Reflectance phase from a finite record: dispersion relation and power-law tail

**Result**

A reflectance spectrum R(ω) fixes the phase θ(ω) of the amplitude r = √R · exp(iθ) at normal incidence:

(1) θ(ω) = −(ω/π) P∫₀^∞ ln R(ω′) / (ω′² − ω²) dω′

P denotes the principal value at ω′ = ω. If the record ends at ωm with R(ωm) = Rm and is continued by R(ω′) = Rm (ωm/ω′)^p with p > 0, the range above ωm contributes, for 0 < ω < ωm,

(2) θ_tail(ω) = −(ln Rm / 2π) ln[(ωm + ω)/(ωm − ω)] + (p/π) S(ω/ωm)

S(a) = Σ a^(2n+1)/(2n+1)², summed over n = 0, 1, 2, …

In the free-electron limit p = 4.

**Conventions and common premises**

Fields vary as exp(−iωt). Light arrives from vacuum at normal incidence on a half-space of a local, isotropic, nonmagnetic insulator with dielectric function ε = ε₁ + iε₂ and index N = n + ik = √ε, Re N ≥ 0. The amplitude is

r = (N − 1)/(N + 1),

the ratio of reflected to incident magnetic field. The ratio of electric fields is −r, so its phase differs from θ by π. The static value ε(0) is finite and greater than 1. Hence r(0) > 0, and the branch of the phase is fixed by θ(0) = 0.

Write L = ln r = ½ ln R + iθ. Because the response to a real field is real, r(−ω) is the complex conjugate of r(ω): R is even in ω and θ is odd. On the real axis L is taken to be continuously differentiable.

At high frequency ε → 1 − ωp²/ω², where ωp is the plasma frequency of all electrons that respond. Then N − 1 → −ωp²/(2ω²) and

r → −ωp²/(4ω²), R → (ωp/2ω)⁴.

This is the exponent p = 4.

**Route A: contour integral in the frequency plane**

Step A1: ln r is analytic in the upper half-plane. Let ε(z) − 1 be analytic for Im z > 0, with ε₂ ≥ 0 for ω > 0 and not zero throughout. The Kramers–Kronig relation, continued to complex z, reads

ε(z) − 1 = (2/π) ∫₀^∞ ω′ ε₂(ω′) / (ω′² − z²) dω′.

The imaginary part of 1/(ω′² − z²) is Im(z²)/|ω′² − z²|², which has the sign of Re z when Im z > 0. So ε(z) is not real away from the imaginary axis. On that axis z = iy, the integrand is nonnegative, and ε(iy) > 1. Therefore ε(z) never takes a real value of 1 or less. It follows that

- the root N with Re N > 0 is analytic,
- N + 1 ≠ 0, so r has no pole,
- N ≠ 1, so r has no zero.

Hence L(z) is analytic in the upper half-plane.

Step A2: choose the kernel. At large |z| the modulus of L grows as 2 ln|z|, so L by itself cannot be dropped on a large arc. Divide it by z² − ω² and integrate

∮ L(z)/(z² − ω²) dz

along the real axis, over small semicircles above z = ω and z = −ω, and back along a large semicircle in the upper half-plane. On the large arc the integrand falls as ln|z|/|z|² while the length grows as |z|, so that part vanishes. No singularity is enclosed, and the total is zero.

Step A3: collect the small semicircles. Each is run clockwise and gives −iπ times the residue. The residues are L(ω)/(2ω) and −L(−ω)/(2ω). Thus

P∫ L(x)/(x² − ω²) dx = (iπ/2ω) [L(ω) − L(−ω)], with x from −∞ to ∞.

Since R is even and θ odd, L(ω) − L(−ω) = 2iθ(ω), and the right side is −πθ(ω)/ω. On the left the odd part iθ integrates to zero, and the even part ½ ln R gives P∫₀^∞ ln R(x)/(x² − ω²) dx. Solving for θ(ω) gives (1).

Step A4: the tail. Put x = ω′/ωm and a = ω/ωm < 1. Above ωm, ln R = ln Rm − p ln x, so (1) contributes

θ_tail = −(a ln Rm/π) ∫₁^∞ dx/(x² − a²) + (pa/π) ∫₁^∞ ln x/(x² − a²) dx.

The first integral is (1/2a) ln[(1 + a)/(1 − a)], which produces the logarithm in (2). In the second, expand

1/(x² − a²) = Σ a^(2n)/x^(2n+2).

All terms are nonnegative, so the series may be integrated term by term. With

∫₁^∞ ln x / x^(2n+2) dx = 1/(2n+1)²

the second part becomes (p/π) S(a). This completes (2).

**Route B: response in time, with no contour**

Step B1: a causal kernel for the logarithmic derivative. Let ρ(t) be the reflected magnetic signal for a unit delta pulse. Causality means ρ(t) = 0 for t < 0, so

r(ω) = ∫₀^∞ ρ(t) exp(iωt) dt.

Assume that ρ is twice continuously differentiable for t ≥ 0, that ρ(0) = 0 and ρ′(0) = c > 0, that ρ and ρ′ vanish at late times, and that ρ, tρ and ρ″ are absolutely integrable. Two integrations by parts give r → −c/ω², hence R → c²/ω⁴ and again p = 4. Comparison with the free-electron limit gives c = ωp²/4.

Define h(t) by

t ρ(t) = ∫₀^t h(s) ρ(t − s) ds.

Differentiating twice gives

c h(t) + ∫₀^t h(s) ρ″(t − s) ds = 2ρ′(t) + t ρ″(t).

This is a Volterra equation of the second kind with continuous data, so it has one and only one continuous solution h. The solution at time t uses ρ at times up to t.

Step B2: transform. Assume that h is bounded and absolutely integrable, and let H(ω) = ∫₀^∞ h(t) exp(iωt) dt. The transform of tρ is −i dr/dω and that of the convolution is H r. Therefore

dr/dω = i H r.

If r vanished at one real frequency, this linear equation would make it vanish at every real frequency. So r has no real zero, and dL/dω = iH. Its real and imaginary parts are

d ln R/dω = −2 ∫₀^∞ h(t) sin ωt dt,
dθ/dω = ∫₀^∞ h(t) cos ωt dt.

Integrating the second from θ(0) = 0 gives

θ(ω) = ∫₀^∞ h(t) (sin ωt / t) dt.

Step B3: eliminate h. Both h and (sin ωt)/t are square-integrable, so Parseval's theorem for sine transforms applies. The sine transform of h is −½ d ln R/dω′. That of (sin ωt)/t is

∫₀^∞ sin ω′t sin ωt dt/t = ½ Λ(ω′), Λ(ω′) = ln|(ω′ + ω)/(ω′ − ω)|,

by writing the product as a difference of cosines and using Frullani's integral. With the factor 2/π of Parseval's theorem,

(3) θ(ω) = −(1/2π) ∫₀^∞ (d ln R/dω′) Λ(ω′) dω′.

Step B4: recover (1). For ω′ ≠ ω, dΛ/dω′ = −2ω/(ω′² − ω²). Integrate (3) by parts outside a small symmetric gap around ω. The boundary terms vanish at ω′ = 0, where Λ = 0, and at infinity, where Λ ln R falls as (ln ω′)/ω′. The two terms at the gap cancel as it closes, because ln R is differentiable at ω. What remains is (1).

Step B5: the tail. Split (3) at ωm. Above it d ln R/dω′ = −p/ω′. With y = ωm/ω′ and a = ω/ωm this range gives

(p/2π) ∫₀¹ ln[(1 + ay)/(1 − ay)] dy/y = (p/π) Σ a^(2n+1)/(2n+1)² = (p/π) S(a),

where the logarithm was expanded as 2 Σ (ay)^(2n+1)/(2n+1). Below ωm, integration by parts now leaves a boundary term:

−(1/2π) ∫₀^ωm (d ln R/dω′) Λ dω′ = −(ω/π) P∫₀^ωm ln R/(ω′² − ω²) dω′ − (ln Rm/2π) Λ(ωm).

The first term on the right is the contribution of the record to (1). The second, together with (p/π) S(a), is (2). In this route the logarithm in (2) is the edge term of the record, while the series comes from the slope of the tail.

**What each route assumes**

Both routes use linear causal response, a real signal for a real field, r(0) > 0, the stated sign of r, and a continuously differentiable ln R. Both tail calculations use ω < ωm and a continuation that joins the record at Rm.

Route A also assumes

- a local dielectric function whose absorption is nonnegative, from which the absence of zeros of r is derived,
- the decay of ε − 1 as −ωp²/z² in all directions of the upper half-plane, which removes the large arc.

Route B does not use the sign of ε₂ or any value of r at complex frequency. It assumes instead

- a reflected signal that starts linearly in time and has the stated smoothness and integrability,
- a bounded, absolutely integrable h. This condition takes the place of the absence of zeros.

**Consequences for using the tail**

For ω much smaller than ωm the leading term of (2) is

θ_tail ≈ (ω/πωm)(p − ln Rm).

As ω → ωm the series stays finite: S(1) = π²/8, so for p = 4 its contribution tends to π/2. If Rm < 1, the logarithmic term grows without bound. Form (3) has no edge term when ln R is continuous, so the record part of (1) carries a divergence of opposite sign. The two parts must be added with the same Rm.

Formula (2) is linear in p. If the phase is known at one frequency, subtracting the record part gives θ_tail there, and

p = [π/S(a)] [θ_tail + (ln Rm/2π) ln((1 + a)/(1 − a))].

In a transparent window with k = 0 and n > 1, r is positive and θ = 0, which supplies such a frequency.

**Worked model: a silicon-like record to 12 eV**

Take one Lorentz oscillator,

ε = 1 + (εs − 1)ω₀²/(ω₀² − ω² − iγω),

with the compiled static dielectric constant of silicon, εs = 11.7 (300 K, Ioffe Institute), and assumed values ħω₀ = 4 eV and ħγ = 1 eV. Its plasma frequency follows from ωp² = (εs − 1)ω₀². The phase is evaluated at 3.35 eV, the compiled direct gap of silicon (Tiago 2004, temperature not stated). The results below belong to the model.

With ω′ = ω exp(s), and s paired with −s, (1) becomes an ordinary integral:

θ(ω) = −(1/2π) ∫₀^∞ [ln R(ω exp(s)) − ln R(ω exp(−s))] / sinh s ds.

It gives θ = 0.1095 rad. The phase taken directly from r is 0.1095 rad.

Now end the record at 12 eV. The model's own reflectance above this energy contributes 0.513 rad, and the record supplies the remaining −0.403 rad. Formula (2) with p = 4 gives 0.388 rad, which is too small. The reason lies in the starting value: Rm = 0.726, whereas the free-electron expression (ωp/2ωm)⁴ equals 0.0883. A fourth-power tail started from the larger value lies above the model's reflectance at high frequency, and a larger R there means a smaller phase.

If the record ends at 60 eV instead, (2) with p = 4 gives 0.2278 rad and the model's own tail 0.2285 rad, equal to within 1 percent.

With the record ending at 12 eV, matching the known phase at 3.35 eV gives p = 5.39. Used at 6 eV, this exponent leaves a phase error of magnitude 0.0025 rad, compared with 0.23 rad for p = 4. In this model the fitted exponent therefore describes the tail better at the second energy too, although the free-electron limit has p = 4.

Does an exponent matched at one energy also serve at the other energies of the record? The figure shows the model's own tail phase and formula (2) with p = 4 and with p = 5.39, fitted at 3.35 eV, for the record ending at 12 eV. The fitted curve stays close to the model's tail over the plotted range, while the curve for p = 4 falls increasingly below it as the energy rises.

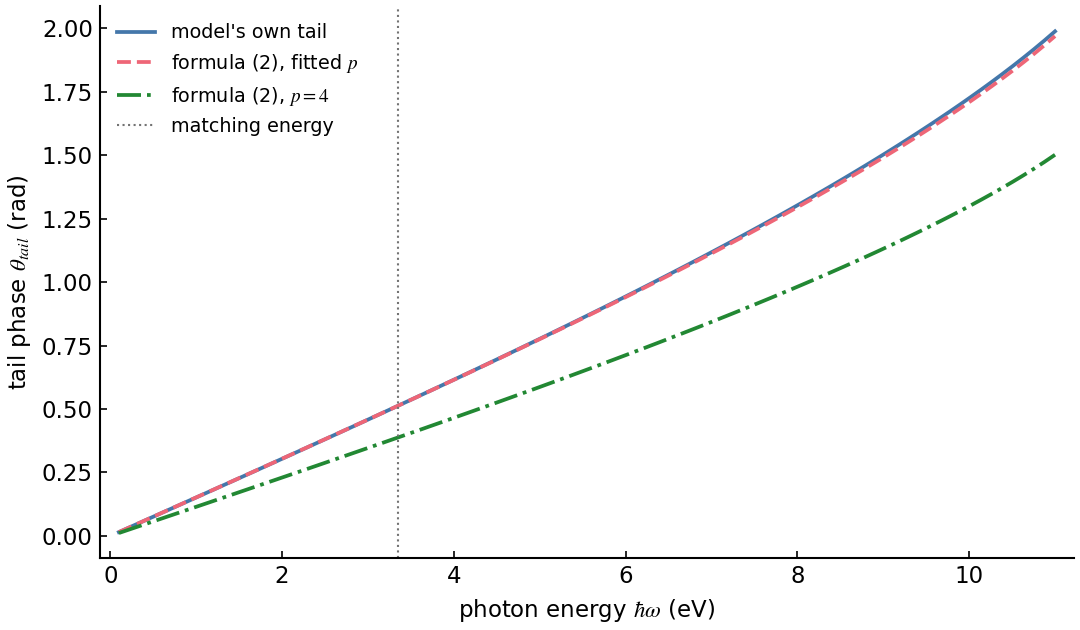

